Appendix A. Fractional occupation in Hartree–Fock theory: the Janak relation and the concavity of the energy

A.1 Premises and conventions

The electrons move nonrelativistically in the field of fixed nuclei. Atomic units are used, with lengths in bohr and energies in hartree. The constant repulsion between the nuclei is omitted, and an electron at rest far from the nuclei has zero energy. The one-electron operator is h = −∇²/2 + v(r), where v is the nuclear attraction. The variable x collects position r and spin, and an integral over x includes the spin sum.

Let Φ = (φ₁, φ₂, …) be a set of M orthonormal spin orbitals of finite kinetic energy, with |i⟩ standing for φᵢ and hᵢⱼ = ⟨i|h|j⟩. The two-electron integrals are

⟨ij|lm⟩ = ∫∫ φᵢ*(x) φⱼ*(x′) φₗ(x) φₘ(x′) / |r − r′| dx dx′,
⟨ij||lm⟩ = ⟨ij|lm⟩ − ⟨ij|ml⟩.   (A1)

Interchanging x and x′ shows that ⟨ij||ij⟩ = ⟨ji||ji⟩. When all four indices coincide, the Coulomb and exchange terms are the same integral, so that

⟨ii||ii⟩ = 0.   (A2)

Three premises are made.

Premise 1 (energy). The one-particle density matrix is

γ = Σᵢ nᵢ |i⟩⟨i|,   0 ≤ nᵢ ≤ 1,   (A3)

with kernel γ(x,x′) = Σᵢ nᵢ φᵢ(x) φᵢ*(x′). For integer and fractional occupations alike, its energy is defined by the Hartree–Fock functional

W[γ] = Tr(hγ) + ½ ∫∫ [γ(x,x) γ(x′,x′) − γ(x,x′) γ(x′,x)] / |r − r′| dx dx′.   (A4)

When each nᵢ is 0 or 1, the Slater–Condon rules identify (A4) with the expectation value of the Hamiltonian in the determinant of the occupied orbitals.

Premise 2 (occupations). One occupation, nₖ = n, varies between 0 and 1. Of the other orbitals, N − 1 are fully occupied and the rest are empty. The system thus has N − 1 electrons at n = 0 and N electrons at n = 1.

Premise 3 (relaxation). The orbitals range over an admissible set 𝒜 that is the same for every n. The set is compact, being described by finitely many real parameters in a closed and bounded region, and the one- and two-electron integrals are continuous on it. Relaxed orbitals are those that give the global minimum of the energy on 𝒜 at the stated n.

One admissible set consists of all orthonormal bases of a fixed M-dimensional space of spin orbitals; it is compact because the unitary group is compact. This will be called the finite-basis case. Another is a family of orbitals whose exponents lie in closed, bounded intervals of positive numbers.

A.2 Frozen orbitals

Substituting (A3) into (A4) and using (A1) gives

W = Σᵢ nᵢ hᵢᵢ + ½ Σᵢ Σⱼ nᵢ nⱼ ⟨ij||ij⟩.   (A5)

The functional (A4) is quadratic in γ. Under a change δγ, each of the two factors in its interaction term contributes equally, which cancels the ½. The first-order change is therefore δW = Tr(F δγ), where the Hermitian Fock operator F has the elements

Fᵢⱼ = hᵢⱼ + Σₗ nₗ ⟨il||jl⟩.   (A6)

Now sort the terms of (A5) by powers of n. The terms in which neither index equals k do not contain n; call their sum W₀(Φ). The terms with one index equal to k occur in equal pairs and are linear in n, as is the term n hₖₖ. The remaining term is ½ n² ⟨kk||kk⟩, which vanishes by (A2). Hence

W(n,Φ) = W₀(Φ) + n εₖ(Φ),   (A7)

εₖ(Φ) = hₖₖ + Σ(j≠k) nⱼ ⟨kj||kj⟩ = Fₖₖ.   (A8)

The last equality uses (A2) again, since the term l = k of (A6) drops out of Fₖₖ. At frozen orbitals the energy is thus a straight line in n. Its slope is the orbital energy εₖ, defined as the expectation value of F in φₖ, and this slope does not depend on n. Evaluating the line at its two ends gives Koopmans' relation,

W(0,Φ) − W(1,Φ) = −εₖ(Φ).   (A9)

A.3 Orbital rotations and the eigenvalue property

In the finite-basis case, for 0 < n < 1, the orbital energy εₖ of the relaxed, fractionally occupied orbital φₖ is also an eigenvalue of F. To see this, regard γ and F as M × M matrices and rotate the orbitals by the unitary matrix exp(tκ), with t real and κ† = −κ. The rotated set is admissible, and its density matrix is

γ(t) = exp(tκ) γ exp(−tκ) = γ + t[κ,γ] + O(t²).

From δW = Tr(F δγ) and the cyclic property of the trace, the derivative at t = 0 is

dW/dt = Tr(F[κ,γ]) = Tr(κ[γ,F]).   (A10)

At a minimum this vanishes for every anti-Hermitian κ. The commutator of two Hermitian matrices is anti-Hermitian, so κ = [γ,F]† is an allowed choice. It turns (A10) into the sum of the squared moduli of the elements of [γ,F]. Each element must then be zero:

[γ,F] = 0,   that is,   (nᵢ − nⱼ) Fᵢⱼ = 0.   (A11)

For 0 < n < 1, Premise 2 makes the occupation of φₖ different from all the others. Equation (A11) then gives Fᵢₖ = 0 for each i ≠ k, so the relaxed φₖ is an eigenvector of the Fock matrix with eigenvalue εₖ. For a general admissible set, εₖ keeps its meaning as the expectation value (A8), and this suffices for the concavity, the Janak relation and the bounds derived below.

A.4 Concavity of the relaxed energy

The relaxed energy is

E(n) = min over Φ in 𝒜 of [W₀(Φ) + n εₖ(Φ)].   (A12)

The minimum exists because a continuous function on a compact set attains its lower bound. For each n choose a minimiser Φₙ and write ε(n) = εₖ(Φₙ). Since 𝒜 does not depend on n, equation (A12) is the lower envelope of one fixed family of straight lines, with one line for each admissible Φ.

Take two occupations a and b, a weight 0 ≤ λ ≤ 1, and n = λa + (1 − λ)b. The linearity (A7) gives

E(n) = W(n,Φₙ) = λ W(a,Φₙ) + (1 − λ) W(b,Φₙ).

The orbitals Φₙ are admissible at a and at b, so W(a,Φₙ) ≥ E(a) and W(b,Φₙ) ≥ E(b). Therefore

E(λa + (1 − λ)b) ≥ λ E(a) + (1 − λ) E(b),   (A13)

which states that E is concave. With a = 0 and b = 1 it shows that the height of E above the chord between the integer systems is nonnegative:

D(n) = E(n) − (1 − n) E(0) − n E(1) ≥ 0.   (A14)

A.5 The Janak relation

The line belonging to Φₙ passes through E(n) and lies on or above the envelope at any other occupation n′:

E(n′) ≤ W(n′,Φₙ) = E(n) + (n′ − n) ε(n).   (A15)

Let a < b. Apply (A15) once with n = a and n′ = b, and once with n = b and n′ = a. Dividing by b − a gives

ε(b) ≤ [E(b) − E(a)] / (b − a) ≤ ε(a).   (A16)

Two consequences follow. First, ε(n) is nonincreasing, whichever minimisers are chosen, and so has one-sided limits. Second, εₖ is bounded on the compact set 𝒜, so the difference quotients of E are bounded and E is continuous.

To identify the one-sided limits, let a sequence of occupations approach n from above. By compactness, a subsequence of their minimisers converges to an admissible set of orbitals Φ′. Continuity of W and E gives W(n,Φ′) = E(n), so Φ′ is a minimiser at n, and its slope εₖ(Φ′) equals the limit ε(n⁺). By (A16), no minimiser at n has a slope below this limit. Thus ε(n⁺) is the smallest slope among the minimisers at n. Now put a = n in (A16), use Φ′ as the minimiser there, and let b decrease to n. Both bounds tend to ε(n⁺), which is therefore the right derivative of E. The same argument from below shows that the left derivative is ε(n⁻), the largest slope among the minimisers at n.

Wherever all minimisers share one slope, the two derivatives agree, and

dE/dn = ε(n).   (A17)

This is the Janak relation for the Hartree–Fock energy: the derivative with relaxed orbitals equals the derivative with the orbitals frozen at their relaxed form. A monotonic function has at most countably many jumps, so (A17) holds on 0 < n < 1 except at an at most countable set of points. At such a point minimisers of different slope coexist, and E has a kink at which its slope drops.

At the ends of the interval we choose Φ₀ and Φ₁ so that ε(0) = ε(0⁺) and ε(1) = ε(1⁻). Equation (A17) then holds there for the one-sided derivatives.

In the finite-basis case these end values are again eigenvalues. At n = 1, rotations among the N occupied orbitals change neither γ nor F, so any normalised vector of the occupied space can serve as φₖ. By (A11), F maps that space into itself. By the Rayleigh–Ritz principle, the largest slope Fₖₖ is then the highest occupied eigenvalue of the N-electron Fock matrix. At n = 0, any normalised vector of the empty space can serve as φₖ, and the smallest slope is the lowest unoccupied eigenvalue of the (N − 1)-electron Fock matrix. If several density matrices minimise the energy at an end point, the largest or smallest value, respectively, is taken over all of them.

A.6 The ΔSCF ionisation energy

The ΔSCF ionisation energy is the difference of the two separately minimised energies, I = E(0) − E(1). Divide the interval from 0 to 1 into L equal steps, apply (A16) to each step, multiply by 1/L and add. The energy differences telescope, leaving

(1/L) Σ(m=1…L) ε(m/L) ≤ E(1) − E(0) ≤ (1/L) Σ(m=0…L−1) ε(m/L).

The two sums differ by [ε(0) − ε(1)]/L. Both are Riemann sums of a bounded monotonic function and converge to its integral as L → ∞. Hence, whether or not E has kinks,

I = −∫₀¹ ε(n) dn.   (A18)

Since ε(1) ≤ ε(n) ≤ ε(0) throughout the interval,

−ε(0) ≤ I ≤ −ε(1).   (A19)

Under Premises 1 to 3, the ΔSCF ionisation energy is thus at most the Koopmans value −ε(1) of the N-electron system. It is at least the negative of the energy of the empty orbital in the (N − 1)-electron system.

The gap in the upper bound is the relaxation energy R. Equation (A9) gives W(0,Φ₁) = E(1) − ε(1), and so

R = −ε(1) − I = W(0,Φ₁) − E(0) ≥ 0.   (A20)

This is the energy released when the N − 1 remaining electrons pass from the orbitals of the N-electron system to their own relaxed orbitals. It vanishes precisely when Φ₁ is also a minimiser at n = 0. In that event the line W(n,Φ₁) coincides with the chord. Because E lies on or below this line by (A15), and on or above the chord by (A14), E is then linear on the whole interval.

A.7 The curvature

For this section, assume in addition that the minimiser follows a smooth branch θ(n) in the interior of a region of real parameters θ, such as rotation angles or exponents. Let W₀ and εₖ be twice continuously differentiable in θ. Parameters that leave the energy unchanged are omitted, and the Hessian B of W with respect to the remaining ones is taken to be positive definite. Let g = ∂εₖ/∂θ be the gradient of the orbital energy.

Along the branch, the stationarity condition from (A7) reads

∂W₀/∂θ + n ∂εₖ/∂θ = 0.

Differentiating with respect to n gives B dθ/dn + g = 0, so that dθ/dn = −B⁻¹g. The slope εₖ has no explicit dependence on n, and the chain rule applied to (A17) yields

d²E/dn² = gᵀ dθ/dn = −gᵀB⁻¹g ≤ 0.   (A21)

The curvature is strictly negative wherever g ≠ 0. If the branch covers the whole interval, integration by parts gives ∫₀¹ n (dε/dn) dn = ε(1) + I, and therefore

R = −∫₀¹ n (d²E/dn²) dn = ∫₀¹ n gᵀB⁻¹g dn.   (A22)

A.8 Numerical illustration: from H⁻ to H

Take a fixed point nucleus of charge Z ≥ 1, so that v = −Z/r, where r now denotes the distance from the nucleus. The assumed model has two spin orbitals with a common spatial factor,

φ₁ = u α,   φ₂ = u β,   u(r) = (ζ³/π)^(1/2) exp(−ζr),

where α and β are the spin functions. The occupations are n₁ = 1 and n₂ = n. The admissible set is the assumed range Z/2 ≤ ζ ≤ 2Z, the same for every n, so Premise 3 is met. The orbital energy is the expectation value (A8) with k = 2.

The radial density is 4ζ³r² exp(−2ζr). It gives ⟨1/r⟩ = ζ, and the kinetic energy is ½ ∫ |∇u|² d³r = ζ²/2. Hence h₁₁ = h₂₂ = ζ²/2 − Zζ. By the shell theorem, the repulsive potential of the density u² is

U(r) = (4ζ³/r) ∫(0…r) s² exp(−2ζs) ds + 4ζ³ ∫(r…∞) s exp(−2ζs) ds
     = [1 − (1 + ζr) exp(−2ζr)] / r.   (A23)

Averaging U over the same density gives the Coulomb integral, ζ − ζ/4 − ζ/8 = 5ζ/8. The exchange integral vanishes because the spins are opposite. Equations (A7) and (A8) become

W(n,ζ) = (1 + n)(ζ²/2 − Zζ) + 5nζ/8,
ε₂(ζ) = ζ²/2 − Zζ + 5ζ/8.   (A24)

At fixed n this energy is an upward-opening parabola in ζ. Setting ∂W/∂ζ = (1 + n)(ζ − Z) + 5n/8 to zero gives

ζ(n) = Z − 5n/[8(1 + n)],   E(n) = −½ (1 + n) ζ(n)².   (A25)

The exponent falls from Z at n = 0 to Z − 5/16 at n = 1. It stays inside the admissible range and is the unique global minimiser.

The Janak relation can now be verified directly. From (A25), dζ/dn = −5/[8(1 + n)²] and 5/[8(1 + n)] = ζ − Z + 5/8. Therefore

dE/dn = −ζ²/2 + 5ζ/[8(1 + n)] = ζ²/2 − Zζ + 5ζ/8,

which is ε₂ evaluated at ζ(n). For the curvature, the single parameter is θ = ζ, with B = 1 + n and g = ζ − Z + 5/8 = 5/[8(1 + n)]. Equations (A21) and (A22) give

d²E/dn² = −(5/8)² / (1 + n)³,
R = (5/8)² ∫₀¹ n/(1 + n)³ dn = ½ (5/16)².   (A26)

The same R follows from (A20), because W(0,ζ) − E(0) = ½ (ζ − Z)² and the exponent changes by 5/16.

For Z = 1, lowering n from 1 to 0 takes the model from H⁻ to H. The table lists ζ in inverse bohr, and E, ε and the height D above the chord in hartree (1 hartree = 27.211 eV).

n      ζ(n)      E(n)         ε(n)        D(n)
0      1.0000    -0.500000    0.125000    0
1/4    0.8750    -0.478516    0.054688    0.014648
1/2    0.7917    -0.470052    0.016493    0.016276
3/4    0.7321    -0.469029    -0.006537    0.010463
1      0.6875    -0.472656    -0.021484    0

The orbital energy decreases with n, and D is positive between the integers, as (A16) and (A14) require. The difference of the end-point energies is I = -0.027344 hartree, and quadrature of (A18) gives -0.027344 hartree. The bounds (A19) read

−3.40 eV ≤ I = −0.744 eV ≤ 0.585 eV.

The gap in the upper bound is R = 0.048828 hartree, or 1.33 eV, in agreement with (A26).

The envelope construction (A12) is drawn for Z = 1, with the relaxed energy E(n), its chord, and the two lines W(n,Φ₀) and W(n,Φ₁) whose exponents are frozen at 1.0000 and 0.6875 inverse bohr. The concave curve lies above the chord and below both lines, touching each at its own end of the interval, and the slope −I of the chord lies between their slopes ε(1) and ε(0), as (A19) requires. At n = 0, the height of W(0,Φ₁) above E(0) is the relaxation energy R.

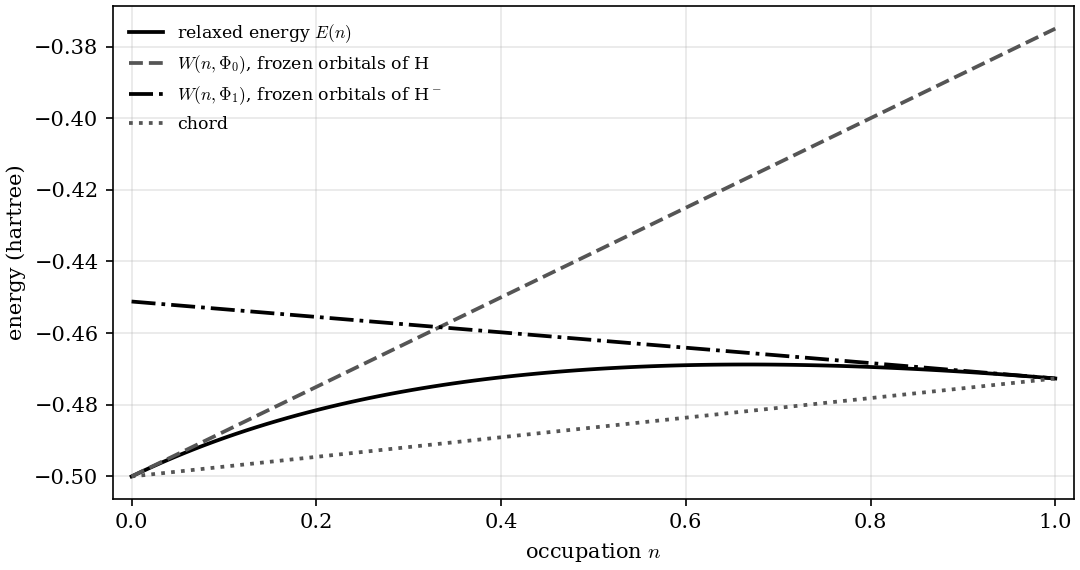

The Koopmans value is positive while I is negative, and (A18) accounts for the difference in sign. For Z = 1 the slope is ε = ζ(ζ − 3/4)/2, which vanishes at ζ = 3/4, that is, at n = 2/3. The integral of ε from 0 to 2/3 is 0.031250 hartree, and that from 2/3 to 1 is -0.003906 hartree. The positive part is the larger in magnitude, so the model anion lies above the atom plus an electron at rest, although its occupied orbital energy is negative.

These values belong to the chosen admissible set. If the α electron keeps the exponent 1 and the β electron is given its own exponent η, then U(r) < 1/r by (A23), and their Coulomb integral is less than η. The energy of that determinant is therefore less than −1/2 + (η²/2 − η) + η = −1/2 + η²/2, which lies below E(1) for η < (−2I)^(1/2) = 0.234 inverse bohr. The common exponent is thus a constraint that raises the energy of the anion. The Janak relation, the concavity and the bounds (A19) hold for the constrained energies because the same constraint is imposed at every occupation.